\section{Minimum supply of a symmetric subthreshold latch}

\subsection{Premises and conventions}

A static memory cell that holds its datum is modelled as two identical inverters in a loop. The output of inverter 1 is node 1 at potential $V_1$, and it drives the input of inverter 2. The output of inverter 2 is node 2 at potential $V_2$, and it drives the input of inverter 1. Potentials are counted from ground, the supply is $V_{DD}>0$, the elementary charge is $q>0$, and $v_T=kT/q$ is the thermal voltage.

The premises are these.

\begin{enumerate}
\item Gates draw no current, and the access transistors carry none. The current that charges a node therefore comes from the two transistors of its own inverter. Each node has the same constant capacitance $C>0$ to ground.
\item Both transistors of an inverter obey the subthreshold law at all voltages considered. With input $V_{\mathrm{in}}$ and output $V_{\mathrm{out}}$, the n-channel current from the output to ground and the p-channel current from the supply to the output are
\begin{equation}
I_n=I_0\,e^{V_{\mathrm{in}}/(n v_T)}\left(1-e^{-V_{\mathrm{out}}/v_T}\right),
\label{eq:in}
\end{equation}
\begin{equation}
I_p=I_0\,e^{(V_{DD}-V_{\mathrm{in}})/(n v_T)}\left(1-e^{-(V_{DD}-V_{\mathrm{out}})/v_T}\right).
\label{eq:ip}
\end{equation}
\item The inverters are balanced: the prefactor $I_0>0$ and the slope factor $n>0$ are the same in both laws. There is no drain-induced barrier lowering, so $I_0$ does not depend on the drain voltage.
\end{enumerate}

The gain of an inverter is the positive quantity $A=-dV_{\mathrm{out}}/dV_{\mathrm{in}}$, taken along its static transfer curve $I_n=I_p$. The latch is called bistable if it has two distinct asymptotically stable equilibria.

\subsection{Statement}

\textbf{(a) Midpoint gain.} The transfer curve passes through $V_{\mathrm{in}}=V_{\mathrm{out}}=V_{DD}/2$. The gain there is the largest on the curve and equals
\begin{equation}
A_0=\frac{e^{V_{DD}/(2v_T)}-1}{n}.
\label{eq:gain}
\end{equation}

\textbf{(b) Minimum supply.} The latch is bistable if and only if
\begin{equation}
V_{DD}>V_{\min}=2v_T\ln(1+n).
\label{eq:vmin}
\end{equation}

\textbf{(c) Stored levels.} For $V_{DD}>V_{\min}$ the two stable states have one node at $V_H$ and the other at $V_L$, with
\begin{equation}
V_H=\frac{V_{DD}}{2}+n v_T s,\qquad V_L=\frac{V_{DD}}{2}-n v_T s,
\label{eq:levels}
\end{equation}
where $s$ is the one positive root of
\begin{equation}
\frac{\sinh\left((n+1)s\right)}{\sinh s}=e^{V_{DD}/(2v_T)}.
\label{eq:sroot}
\end{equation}

\textbf{(d) Onset.} As $V_{DD}$ falls to $V_{\min}$ from above, the separation of the levels vanishes as a square root:
\begin{equation}
V_H-V_L\simeq 2\sqrt{\frac{3n\,v_T\,(V_{DD}-V_{\min})}{n+2}}.
\label{eq:onset}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1.

\subsection{Proof}

\subsubsection*{Step 1: scaled variables}

Measure potentials from the middle of the supply in units of $v_T$:
\begin{equation}
v=\frac{V_{DD}}{2v_T},\qquad x=\frac{V_{\mathrm{in}}}{v_T}-v,\qquad y=\frac{V_{\mathrm{out}}}{v_T}-v.
\label{eq:scaled}
\end{equation}
Then $V_{\mathrm{in}}/v_T=v+x$ and $(V_{DD}-V_{\mathrm{in}})/v_T=v-x$, and the same holds for the output with $y$. Both currents contain the factor $I_s=I_0e^{v/n}$:
\begin{equation}
I_n=I_s\,e^{x/n}\left(1-e^{-v-y}\right),\qquad I_p=I_s\,e^{-x/n}\left(1-e^{-v+y}\right).
\label{eq:scaledcurrents}
\end{equation}

\subsubsection*{Step 2: the transfer curve}

Static operation requires $I_n=I_p$. If $y\ge v$, then $I_p\le 0$ while $I_n>0$. If $y\le -v$, then $I_n\le 0$ while $I_p>0$. Neither case permits equality, so a static output satisfies $-v<y<v$. Both brackets in (\ref{eq:scaledcurrents}) are then positive, and division gives
\begin{equation}
e^{2x/n}=\frac{1-e^{-v+y}}{1-e^{-v-y}}.
\label{eq:ratio}
\end{equation}
The logarithm yields the input as a function of the output:
\begin{equation}
x=-g(y),\qquad g(y)=\frac n2\ln\frac{1-e^{-v-y}}{1-e^{-v+y}}.
\label{eq:g}
\end{equation}
Exchanging $y$ and $-y$ inverts the fraction, so $g$ is odd and $g(0)=0$. This is the midpoint named in (a).

For the slope, use
\begin{equation}
\frac{d}{dy}\ln\left(1-e^{-v-y}\right)=\frac{1}{e^{v+y}-1},\qquad
\frac{d}{dy}\ln\left(1-e^{-v+y}\right)=-\frac{1}{e^{v-y}-1}.
\label{eq:logs}
\end{equation}
With $B(u)=1/(e^u-1)$ for $u>0$, the difference of the two derivatives gives
\begin{equation}
g'(y)=\frac n2\left[B(v+y)+B(v-y)\right]>0.
\label{eq:gprime}
\end{equation}
Thus $g$ is strictly increasing. As $y\to v$ the denominator in (\ref{eq:g}) tends to zero from above, so $g\to+\infty$; by oddness $g\to-\infty$ as $y\to-v$. Hence every input has one static output, and the gain is
\begin{equation}
A(y)=-\frac{dy}{dx}=\frac{1}{g'(y)}.
\label{eq:ay}
\end{equation}
At $y=0$, equation (\ref{eq:gprime}) gives $g'(0)=n/(e^v-1)$. Its reciprocal is (\ref{eq:gain}).

\subsubsection*{Step 3: the gain is largest at the midpoint}

Two differentiations of $B$ give
\begin{equation}
B''(u)=\frac{e^u(e^u+1)}{(e^u-1)^3}>0\qquad (u>0),
\label{eq:bconvex}
\end{equation}
so $B'$ is strictly increasing. Differentiating (\ref{eq:gprime}) gives
\begin{equation}
g''(y)=\frac n2\left[B'(v+y)-B'(v-y)\right]>0\qquad (0<y<v),
\label{eq:gconvex}
\end{equation}
because $v+y>v-y>0$. Therefore $g'$ increases strictly on $0<y<v$. Since $g'$ is even, its minimum lies at $y=0$, and the gain $1/g'$ has its maximum there. This completes the proof of (a).

The position of this maximum matters for (b). It excludes a pair of stored states that would arise from a steeper part of the curve while the midpoint gain is still below one.

\subsubsection*{Step 4: equilibria of the loop are antisymmetric}

Let $x_1$ and $x_2$ be the scaled potentials of nodes 1 and 2, defined as in (\ref{eq:scaled}). Inverter 1 has input $x_2$ and output $x_1$; inverter 2 has input $x_1$ and output $x_2$. At equilibrium both are on the transfer curve:
\begin{equation}
x_2=-g(x_1),\qquad x_1=-g(x_2).
\label{eq:loop}
\end{equation}
Set $z=-x_2$. The first equation becomes $z=g(x_1)$, and the second becomes $x_1=-g(-z)=g(z)$ because $g$ is odd. Suppose $x_1<z$. Since $g$ is strictly increasing, $g(x_1)<g(z)$, which says $z<x_1$, a contradiction. The assumption $x_1>z$ fails in the same way. Hence $z=x_1$, and the equilibria are the points
\begin{equation}
(x_1,x_2)=(y,-y)\qquad\mathrm{with}\qquad g(y)=y.
\label{eq:fixed}
\end{equation}
One of them is the midpoint $y=0$. Since $g$ is odd, nonzero roots come in pairs $\pm y$, and it suffices to count the positive ones.

\subsubsection*{Step 5: counting the equilibria}

Let $d(y)=g(y)-y$ on $0\le y<v$. Then $d(0)=0$, $d'(y)=g'(y)-1$, and $d'$ is strictly increasing by Step 3.

\emph{Case} $g'(0)\ge 1$. For $y>0$ we have $d'(y)>d'(0)\ge0$, so $d(y)>0$. There is no positive root, and the midpoint is the one equilibrium.

\emph{Case} $g'(0)<1$. Here $d'(0)<0$, so $d$ is negative just above $y=0$. It tends to $+\infty$ as $y\to v$, so by continuity it has a positive root. There is no second one: two positive roots together with the root at zero would, by Rolle's theorem, give two distinct zeros of $d'$, which a strictly increasing function cannot have. The latch has three equilibria.

By (\ref{eq:ay}) the condition $g'(0)<1$ is the condition $A_0>1$. With (\ref{eq:gain}) it reads
\begin{equation}
e^v-1>n\quad\Longleftrightarrow\quad v>\ln(1+n)\quad\Longleftrightarrow\quad V_{DD}>2v_T\ln(1+n).
\label{eq:condition}
\end{equation}
At or below $V_{\min}$ a single equilibrium exists, so the latch is not bistable. It remains to show that above $V_{\min}$ the two outer equilibria are stable.

\subsubsection*{Step 6: stability}

The charge balance at node 1 is $C\,dV_1/dt=I_p-I_n$, with input $V_2$ and output $V_1$. In the scaled time $\tau=I_s t/(C v_T)$ it becomes
\begin{equation}
\frac{dx_1}{d\tau}=e^{-x_2/n}\left(1-e^{-v+x_1}\right)-e^{x_2/n}\left(1-e^{-v-x_1}\right).
\label{eq:flow}
\end{equation}
The equation for node 2 follows by exchanging the indices 1 and 2.

At an equilibrium the two terms on the right of (\ref{eq:flow}) have a common value $J>0$. The derivative of the right side with respect to the input $x_2$ is $-g_m$, and with respect to the output $x_1$ it is $-g_o$, where
\begin{equation}
g_m=\frac{2J}{n},\qquad g_o=J\left[B(v-x_1)+B(v+x_1)\right].
\label{eq:gmgo}
\end{equation}
The second expression uses $e^{-v\pm x_1}=(1-e^{-v\pm x_1})\,B(v\mp x_1)$. Comparison with (\ref{eq:gprime}) shows that $g_m/g_o=1/g'(x_1)=A(x_1)$.

At the equilibrium $(y,-y)$ the two terms for node 1 are $e^{y/n}(1-e^{-v+y})$ and $e^{-y/n}(1-e^{-v-y})$. Those for node 2 are the same two expressions in the opposite order. Hence $J$ is the same for both nodes. The bracket in (\ref{eq:gmgo}) is even in its argument, so $g_o$ is the same too. Small deviations $\delta_1,\delta_2$ obey
\begin{equation}
\frac{d\delta_1}{d\tau}=-g_o\delta_1-g_m\delta_2,\qquad
\frac{d\delta_2}{d\tau}=-g_m\delta_1-g_o\delta_2.
\label{eq:linear}
\end{equation}
Adding and subtracting the two equations separates them:
\begin{equation}
\frac{d(\delta_1+\delta_2)}{d\tau}=-(g_o+g_m)(\delta_1+\delta_2),\qquad
\frac{d(\delta_1-\delta_2)}{d\tau}=(g_m-g_o)(\delta_1-\delta_2).
\label{eq:modes}
\end{equation}
The common deviation decays. The difference decays if $g_m<g_o$, that is if $A<1$, and grows if $A>1$. By Lyapunov's linearisation theorem the equilibrium is asymptotically stable in the first case and unstable in the second.

For $V_{DD}>V_{\min}$ the midpoint has $A_0>1$ and is unstable. At the positive root $y$ we have $d(0)=d(y)=0$, so Rolle's theorem gives a point between them where $d'=0$. Since $d'$ is strictly increasing, $d'(y)>0$, which means $g'(y)>1$ and $A(y)<1$. This state is stable. Because $A$ is even, its mirror image is stable as well. The latch is bistable, and (b) is proved.

\subsubsection*{Step 7: the stored levels}

Write the positive root as $y=ns$. The condition $g(y)=y$ then reads
\begin{equation}
\frac{1-e^{-v-y}}{1-e^{-v+y}}=e^{2s}.
\label{eq:state}
\end{equation}
Multiply by the denominator and collect the terms with $e^{-v}$:
\begin{equation}
e^{2s}-1=e^{-v}\left(e^{2s+y}-e^{-y}\right).
\label{eq:collect}
\end{equation}
Multiplication by $e^{-s}$ turns both sides into hyperbolic sines:
\begin{equation}
2\sinh s=2e^{-v}\sinh(s+y).
\label{eq:sinh}
\end{equation}
With $y=ns$ this is (\ref{eq:sroot}).

Conversely, let $s>0$ satisfy (\ref{eq:sroot}) and put $y=ns$. The identity
\begin{equation}
\sinh(s+y)-e^{y}\sinh s=e^{-s}\sinh y>0
\label{eq:inside}
\end{equation}
gives $e^v=\sinh(s+y)/\sinh s>e^y$, so $y<v$. The denominator in (\ref{eq:state}) is then positive, and the steps can be reversed. Positive roots of (\ref{eq:sroot}) therefore correspond one to one to positive roots of $g(y)=y$, of which there is one for $V_{DD}>V_{\min}$. Returning to volts with $V=v_T(v\pm y)$ gives (\ref{eq:levels}) and proves (c).

\subsubsection*{Step 8: the onset}

Define for $s>0$
\begin{equation}
\Phi(s)=\ln\frac{\sinh\left((n+1)s\right)}{\sinh s}.
\label{eq:phi}
\end{equation}
Equation (\ref{eq:sroot}) is $\Phi(s)=v$. By Step 7 no value of $\Phi$ is taken twice, and every value exceeds $\ln(1+n)$. A continuous function that takes no value twice is strictly monotonic. Since $\Phi\to\ln(1+n)$ as $s\to0$, it is increasing. Hence $s\to0$ as $v$ falls to $\ln(1+n)$, and an expansion for small $s$ describes the onset.

From $\ln(\sinh u/u)=u^2/6+O(u^4)$ it follows that
\begin{equation}
v-\ln(1+n)=\frac{(n+1)^2-1}{6}\,s^2+O(s^4)=\frac{n(n+2)}{6}\,s^2+O(s^4).
\label{eq:expand}
\end{equation}
The left side equals $(V_{DD}-V_{\min})/(2v_T)$. To leading order
\begin{equation}
s^2\simeq\frac{3(V_{DD}-V_{\min})}{n(n+2)v_T}.
\label{eq:ssq}
\end{equation}
Insertion into $V_H-V_L=2nv_Ts$ gives (\ref{eq:onset}), which proves (d).

\subsection{Numerical illustration}

Take a model FinFET cell that meets the premises, at $T=$ 398 K with slope factor $n=$ 1.1. The thermal voltage is 34.3 mV, and (\ref{eq:vmin}) gives
\begin{equation}
V_{\min}=2v_T\ln(1+n)=50.9\ \mathrm{mV}.
\label{eq:number}
\end{equation}

Let the supply be 80 mV, which is above this minimum. The midpoint gain from (\ref{eq:gain}) is 2.01, larger than one, so the midpoint is unstable. The positive root of (\ref{eq:sroot}) is $s=$ 0.923. By (\ref{eq:levels}) the stored levels are $V_H=$ 74.8 mV and $V_L=$ 5.17 mV. The gain of each inverter in the stored state, from (\ref{eq:ay}), is 0.290. It is smaller than one, so both stored states are stable.

The supply $V_{DD}$ is varied in the plot, which shows the gain at the midpoint and at the stable equilibria for fixed $T=$ 398 K and $n=$ 1.1. Below $V_{\min}$ the midpoint is itself the stable equilibrium, and the two curves coincide. They part at $V_{\min}$, where the gain is one: above it the midpoint gain keeps rising, while the gain in the stored states falls.

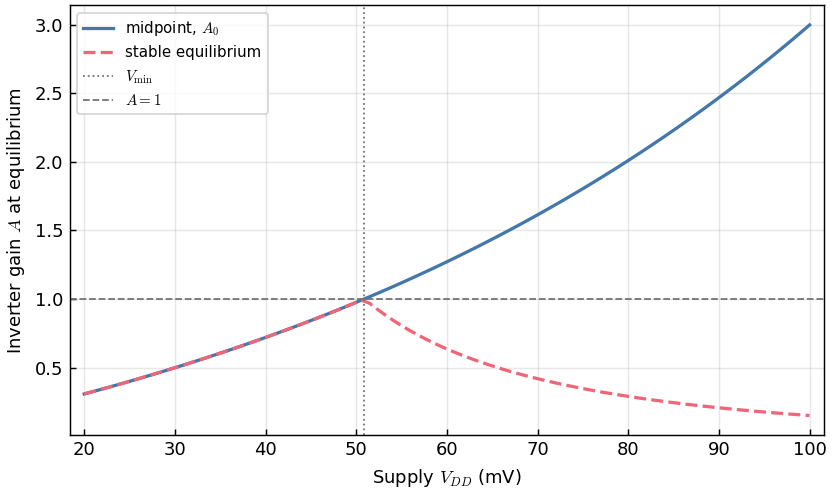

